\section*{Worst substrate resistance: the assumption of a curl-free field in the silicon}

In the pi equivalent circuit of an integrated inductor there is one substrate resistance at which the shunt branch dissipates most. The derivation of this worst value assumes that the electric field in the silicon has no curl. Below we locate that assumption, drop it and derive the eddy-current term that then appears. We evaluate the term at $1$~GHz for a model coil on an epitaxial wafer with a bulk resistivity of $0.01\,\Omega\,\mathrm{cm}$.

\subsection*{Conventions and model}

Phasors are peak amplitudes with time factor $e^{j\omega t}$, where $\omega=2\pi f$. A port with voltage $V$ and admittance $Y$ dissipates $\tfrac12|V|^2\,\mathrm{Re}\,Y$, and we call $1/\mathrm{Re}\,Y$ its parallel resistance. At a given voltage, a smaller parallel resistance means more loss. The model has three premises.

\begin{itemize}
\item The circuit has a series branch of inductance $L$ and a shunt branch at each terminal. The metal is lossless. One terminal is driven and the other is grounded, so one shunt branch is shorted and the other lies in parallel with the series branch.
\item The silicon bulk fills the half-space $z<0$, with uniform conductivity $\sigma=1/\rho$ and permittivity $\varepsilon$. The permeability is $\mu_0$ everywhere. The oxide and the epitaxial layer are lossless dielectrics, and $C_{ox}$ is their capacitance in series.
\item The current through $C_{ox}$ enters the bulk over a patch of its surface on which the potential is taken as uniform. It leaves through a distant ground contact.
\end{itemize}

\subsection*{Where the assumption enters}

Faraday's law reads $\nabla\times\mathbf{E}=-j\omega\mathbf{B}$. The pi circuit sets the right-hand side to zero in the silicon, so that
\begin{equation}
\mathbf{E}=-\nabla\phi . \label{eq:assume}
\end{equation}
Charge conservation, $\nabla\cdot[(\sigma+j\omega\varepsilon)\mathbf{E}]=0$, then reduces to Laplace's equation in the uniform bulk. This has two consequences.

First, the shape of the potential is independent of $\sigma$ and $\omega$. A patch at potential $V_s$ draws the current $(\sigma+j\omega\varepsilon)gV_s$, where $g$ is a length fixed by the geometry. The bulk therefore acts as a resistor and a capacitor in parallel,
\begin{equation}
R_{si}=\frac{\rho}{g},\qquad C_{si}=\varepsilon g , \label{eq:rc}
\end{equation}
and a change of resistivity changes $R_{si}$ at fixed $C_{si}$.

Second, if no current passes through $C_{ox}$, the potential vanishes throughout the bulk, whatever current flows in the coil. The series branch then contains no substrate term, and the shunt branch accounts for the whole substrate loss.

With $C_\Sigma=C_{ox}+C_{si}$, the admittance of $C_{ox}$ in series with the pair (\ref{eq:rc}) is
\begin{equation}
Y_{sh}=j\omega C_{ox}\,\frac{1+j\omega R_{si}C_{si}}{1+j\omega R_{si}C_\Sigma}. \label{eq:ysh}
\end{equation}
Its real part is $\omega^2C_{ox}^2R_{si}/(1+\omega^2R_{si}^2C_\Sigma^2)$, so the parallel resistance is
\begin{equation}
R_p=\frac{1}{\omega^2C_{ox}^2R_{si}}+R_{si}\frac{C_\Sigma^2}{C_{ox}^2}. \label{eq:rp}
\end{equation}
The product of the two terms is independent of $R_{si}$, so their sum is least when they are equal. This gives the worst substrate resistance $R_*$ and the least parallel resistance,
\begin{equation}
R_*=\frac{1}{\omega C_\Sigma},\qquad R_{p,\min}=\frac{2C_\Sigma}{\omega C_{ox}^2}. \label{eq:worst}
\end{equation}
The corresponding resistivity is $\rho_*=gR_*$. In terms of $x=R_{si}/R_*=\rho/\rho_*$,
\begin{equation}
\frac{1}{R_p}=\frac{1}{R_{p,\min}}\,\frac{2x}{1+x^2}. \label{eq:gx}
\end{equation}
Under assumption (\ref{eq:assume}) the loss thus tends to zero in proportion to $\rho$ as the bulk becomes a better conductor.

\subsection*{Dropping the assumption}

We now keep the magnetic field of the coil current. The coil is represented by $N$ coincident circular filaments of radius $a$ at height $h$ above the bulk, each carrying the current $I$. The magnetic fields of the shunt current and of displacement currents are left out. The inductance $L$ of the coil without the substrate remains a separate parameter, because it depends on the conductor cross-section, which the filaments omit.

In cylindrical coordinates $(r,\theta,z)$ the vector potential $\mathbf{A}$ has a single component $A(r,z)$, along $\theta$, and (\ref{eq:assume}) is replaced by
\begin{equation}
\mathbf{E}=-\nabla\phi-j\omega\mathbf{A}.
\end{equation}
The new term has no divergence and no component normal to the surface. It therefore builds up no charge and leaves the equation for $\phi$ unchanged. In the Joule heat $\tfrac12\sigma|\mathbf{E}|^2$, the cross term is proportional to $A^*\,\partial\phi/\partial\theta$ and integrates to zero around each circle. The two losses add, and (\ref{eq:rp}) still describes the capacitive one.

In free space the potential of the filaments is
\begin{equation}
A_0=\frac{\mu_0NIa}{2}\int_0^\infty J_1(ka)\,J_1(kr)\,e^{-k|z-h|}\,dk , \label{eq:a0}
\end{equation}
where $J_1$ is the Bessel function of the first kind and order one. In the bulk, Amp\`ere's law with the current density $-j\omega\sigma A$ gives
\begin{equation}
\frac{\partial^2A}{\partial r^2}+\frac1r\frac{\partial A}{\partial r}-\frac{A}{r^2}+\frac{\partial^2A}{\partial z^2}=j\omega\mu_0\sigma A .
\end{equation}
The radial operator multiplies $J_1(kr)$ by $-k^2$. Each component therefore decays into the bulk as $e^{\kappa z}$, with $\kappa^2=k^2+j\omega\mu_0\sigma$ and $\mathrm{Re}\,\kappa>0$.

Apart from a common factor, a component has the form $e^{kz}+\Gamma e^{-kz}$ for $0<z<h$ and $Te^{\kappa z}$ for $z<0$. Continuity of $A$ and of $\partial A/\partial z$ at the surface requires $1+\Gamma=T$ and $k(1-\Gamma)=\kappa T$, so $\Gamma=(k-\kappa)/(k+\kappa)$. We introduce the skin depth $\delta=\sqrt{2\rho/(\omega\mu_0)}$ and the dimensionless quantities
\begin{equation}
u=ka,\qquad s=\frac{h}{a},\qquad p=\omega\mu_0\sigma a^2=\frac{2a^2}{\delta^2}.
\end{equation}
Multiplying the numerator and denominator of $\Gamma$ by $k+\kappa$ then gives
\begin{equation}
\Gamma=\frac{-jp}{\bigl(u+\sqrt{u^2+jp}\,\bigr)^2}. \label{eq:gamma}
\end{equation}

The terms in $\Gamma$ make up the potential $A_e$ of the eddy currents. At the coil, $A_e$ is given by (\ref{eq:a0}) with $r=a$ and with $\Gamma e^{-2kh}$ in place of the exponential. It adds the flux linkage $2\pi aNA_e$, and so adds to the series branch the impedance $\Delta Z=j\omega\,2\pi aNA_e/I$:
\begin{equation}
\Delta Z=\pi\omega\mu_0N^2a\int_0^\infty\frac{p\,J_1^2(u)\,e^{-2su}}{\bigl(u+\sqrt{u^2+jp}\,\bigr)^2}\,du . \label{eq:dz}
\end{equation}
The series branch now has a finite parallel resistance $R_M$, and the port has the parallel resistance $R_{tot}$, where
\begin{equation}
\frac{1}{R_M}=\mathrm{Re}\,\frac{1}{j\omega L+\Delta Z},\qquad \frac{1}{R_{tot}}=\frac{1}{R_p}+\frac{1}{R_M}. \label{eq:rtot}
\end{equation}

\subsection*{The first correction}

As $p\to0$ at fixed $u$, the denominator in (\ref{eq:dz}) tends to $4u^2$. Since $\mathrm{Re}\sqrt{u^2+jp}\ge u$, its modulus is at least $4u^2$ for every $p$. The function $J_1^2(u)/u^2$ is integrable, so dominated convergence allows the limit to be taken under the integral. To first order in $p$, $\Delta Z$ is the resistance
\begin{equation}
R_1=\omega^2\mu_0^2\sigma N^2a^3F(s),\qquad F(s)=\frac{\pi}{4}\int_0^\infty\frac{J_1^2(u)}{u^2}\,e^{-2su}\,du . \label{eq:r1}
\end{equation}
The factor $F$ equals $1/3$ at $s=0$ and falls as the coil is raised. The same inequality shows that $|\Delta Z|\le R_1$ for every $p$, so $R_1$ is also an upper bound on the added series resistance.

Equation (\ref{eq:r1}) can also be obtained from the Joule heat of the unscreened field $-j\omega A_0$. By Parseval's relation for the Hankel transform, followed by integration over $z<0$,
\begin{equation}
\frac{\sigma\omega^2}{|I|^2}\int_{z<0}|A_0|^2\,d^3r=\sigma\omega^2\Bigl(\frac{\mu_0Na}{2}\Bigr)^2\,2\pi\int_0^\infty\frac{J_1^2(ka)\,e^{-2kh}}{2k^2}\,dk=R_1 .
\end{equation}
The first order therefore describes eddy currents driven by the coil's own field, and the higher orders describe the screening of that field by those currents.

The first order requires $p\ll u^2$ where the integrand of (\ref{eq:r1}) has its weight, which extends to $u$ of the order of the smaller of $1$ and $1/s$. Its premises are therefore $p\ll1$ and $ps^2\ll1$, the latter being $h\ll\delta$. For $p\ll1$, $h\ll\delta$ and $R_1\ll\omega L$, equation (\ref{eq:rtot}) gives
\begin{equation}
\frac{1}{R_M}\simeq\frac{R_1}{(\omega L)^2}=\sigma\ell,\qquad \ell=\frac{\mu_0^2N^2a^3F(s)}{L^2}. \label{eq:ell}
\end{equation}
The length $\ell$ contains no frequency. The first correction is thus a fixed resistor $\rho/\ell$ across the inductance. Using $\sigma=1/(gxR_*)$ and adding (\ref{eq:gx}), we obtain
\begin{equation}
\frac{R_{p,\min}}{R_{tot}}\simeq\frac{2x}{1+x^2}+\frac{\eta}{x},\qquad \eta=\frac{2\ell}{g}\,\frac{C_\Sigma^2}{C_{ox}^2}. \label{eq:first}
\end{equation}
The eddy-current term is $\eta(1+x^2)/(2x^2)$ times the capacitive term. This ratio equals $\eta$ at $x=1$ and grows as $1/x^2$ for small $x$. A small $\eta$ therefore does not imply a small correction on a heavily doped bulk.

\subsection*{What happens to the worst resistance}

Setting the derivative of (\ref{eq:first}) to zero gives $2x^2(1-x^2)=\eta(1+x^2)^2$. This is a quadratic in $x^2$, with roots
\begin{equation}
x_\pm^2=\frac{1-\eta\pm\sqrt{1-4\eta}}{2+\eta}. \label{eq:roots}
\end{equation}
For $\eta>1/4$ there is no stationary point, and the first-order loss falls steadily as the resistivity rises. For $\eta<1/4$ the loss falls to a local minimum at $x_-$, rises to a local maximum at $x_+$ and then falls again. The maximum is the worst case of the pi circuit, displaced. Expansion in $\eta$ gives $x_+=1-\eta+O(\eta^2)$, so at this maximum
\begin{equation}
R_{si}\simeq\frac{1-\eta}{\omega C_\Sigma},\qquad R_{tot}\simeq(1-\eta)\,\frac{2C_\Sigma}{\omega C_{ox}^2}. \label{eq:shift}
\end{equation}
Both quantities in (\ref{eq:worst}) are lowered by the fraction $\eta$. The minimum, at $x_-\simeq\sqrt{\eta/2}$, has no counterpart in the pi circuit. Below it, (\ref{eq:first}) says that a lower resistivity raises the loss, which reverses the trend of (\ref{eq:gx}).

\subsection*{Size of the correction on the epitaxial wafer}

We assume a model coil with $N=3$, $a=100\,\mu\mathrm{m}$, $h=10\,\mu\mathrm{m}$ and $L=3$~nH. For its shunt branch we assume $C_{ox}=100$~fF, $g=400\,\mu\mathrm{m}$ and $\varepsilon=12\,\varepsilon_0$. All results below belong to this model and hold at $f=1$~GHz. By (\ref{eq:ysh}), $|Y_{sh}|\le\omega C_{ox}$, so the shunt current, whose magnetic field we left out, is at most the fraction $\omega^2LC_{ox}=0.012$ of the uncorrected coil current.

\paragraph{Near the worst resistance.} The pi circuit has $C_{si}=42.5$~fF, $R_*=1120\,\Omega$ and $R_{p,\min}=4540\,\Omega$. The worst resistivity is $\rho_*=44.7\,\Omega\,\mathrm{cm}$. The integral in (\ref{eq:r1}) gives $F=0.271$, so $\ell=0.428\,\mu\mathrm{m}$ and $\eta=0.00434$. By (\ref{eq:shift}), the worst resistance and the least parallel resistance both fall by $0.43$\,\%. At $\rho_*$ we have $p=1.8 \times 10^{-4}$, and the first-order conductance (\ref{eq:ell}) exceeds the value from the full integral by $0.73$\,\%. The first-order loss has its local minimum at $\rho=x_-\rho_*=2.1\,\Omega\,\mathrm{cm}$.

\paragraph{At the resistivity of the bulk.} For $\rho=0.01\,\Omega\,\mathrm{cm}$ we have $R_{si}=0.250\,\Omega$ and $x=2.24 \times 10^{-4}$, and the pi circuit predicts $R_p=1.01 \times 10^{7}\,\Omega$. The first correction is the series resistance $R_1=1.52\,\Omega$, equivalent to $\rho/\ell=234\,\Omega$ in parallel. Its loss is $4.3 \times 10^{4}$ times the capacitive loss that it corrects.

The skin depth here is $\delta=159\,\mu\mathrm{m}$ and $p=0.790$, so the premise $p\ll1$ is not met and we evaluate (\ref{eq:dz}) numerically. The result is $\mathrm{Re}\,\Delta Z=0.890\,\Omega$ and $\mathrm{Im}\,\Delta Z=-0.359\,\Omega$. Screening reduces the added resistance to $59$\,\% of $R_1$, and the eddy currents lower the inductance by $1.9$\,\%. Equation (\ref{eq:rtot}) then gives $R_M=385\,\Omega$.

The table follows the parallel resistance from $\rho_*$ down to the resistivity of the bulk. Its last three columns come from (\ref{eq:rp}), from (\ref{eq:first}), and from (\ref{eq:rtot}) with the full integral.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\rho$ ($\Omega\,$cm) & $p$ & $R_p$ ($\Omega$) & $R_{tot}$, first order ($\Omega$) & $R_{tot}$, full ($\Omega$) \\
\hline
$44.7$ & $1.8 \times 10^{-4}$ & $4540$ & $4520$ & $4520$ \\
$10$ & $7.9 \times 10^{-4}$ & $1.06 \times 10^{4}$ & $1.02 \times 10^{4}$ & $1.02 \times 10^{4}$ \\
$1$ & $0.0079$ & $1.01 \times 10^{5}$ & $1.90 \times 10^{4}$ & $1.98 \times 10^{4}$ \\
$0.1$ & $0.079$ & $1.01 \times 10^{6}$ & $2330$ & $2730$ \\
$0.01$ & $0.79$ & $1.01 \times 10^{7}$ & $234$ & $385$ \\
\hline
\end{tabular}
\end{center}

Down the table $R_p$ rises steadily, whereas $R_{tot}$ rises and then falls. At $0.1\,\Omega\,\mathrm{cm}$ it is already below $R_{p,\min}$. At $0.01\,\Omega\,\mathrm{cm}$ the loss is $2.6 \times 10^{4}$ times what the pi circuit predicts for that wafer, and $12$ times the pi circuit's worst case. The quality factor $Q=-\mathrm{Im}\,Y/\mathrm{Re}\,Y$, with $Y$ the admittance of the whole port, falls from $5.3 \times 10^{5}$ to $21$ when the eddy currents are included.

The curves of $R_p$ and of the first-order $R_{tot}$ against $\rho$, drawn for the model coil at $f=1$~GHz, share the dip near $\rho_*$ and part as the resistivity falls. While $R_p$ keeps rising, $R_{tot}$ peaks at $2.1\,\Omega\,\mathrm{cm}$ and then drops far below $R_{p,\min}$. The points, which are the table's values from the full integral, follow the first-order curve until screening lifts them above it at the lowest resistivities.

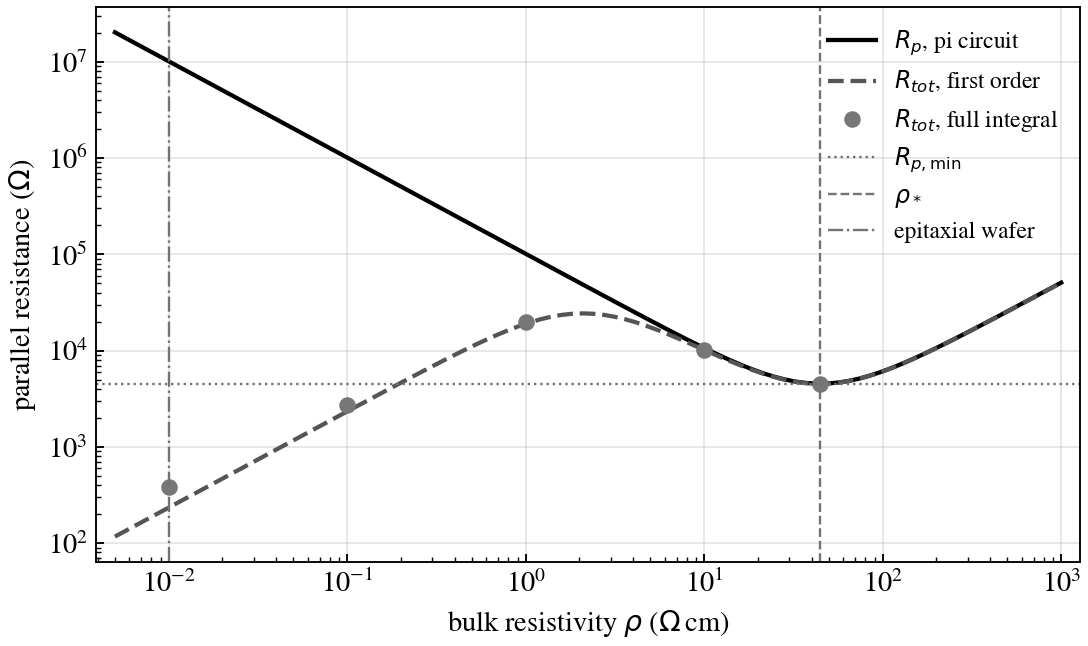

The loss at this resistivity exceeds the pi circuit's worst case whatever values are assumed for $g$ and $\varepsilon$. Neither enters $R_M$, and (\ref{eq:worst}) gives $R_p\ge2/(\omega C_{ox})=3180\,\Omega$ for any $R_{si}$ and $C_{si}$. This bound is $8.3$ times $R_M$. At the given $C_{ox}$, no choice of $R_{si}$ and $C_{si}$ reproduces the loss of the model coil on the $0.01\,\Omega\,\mathrm{cm}$ bulk, and the circuit needs $\Delta Z$ in its series branch.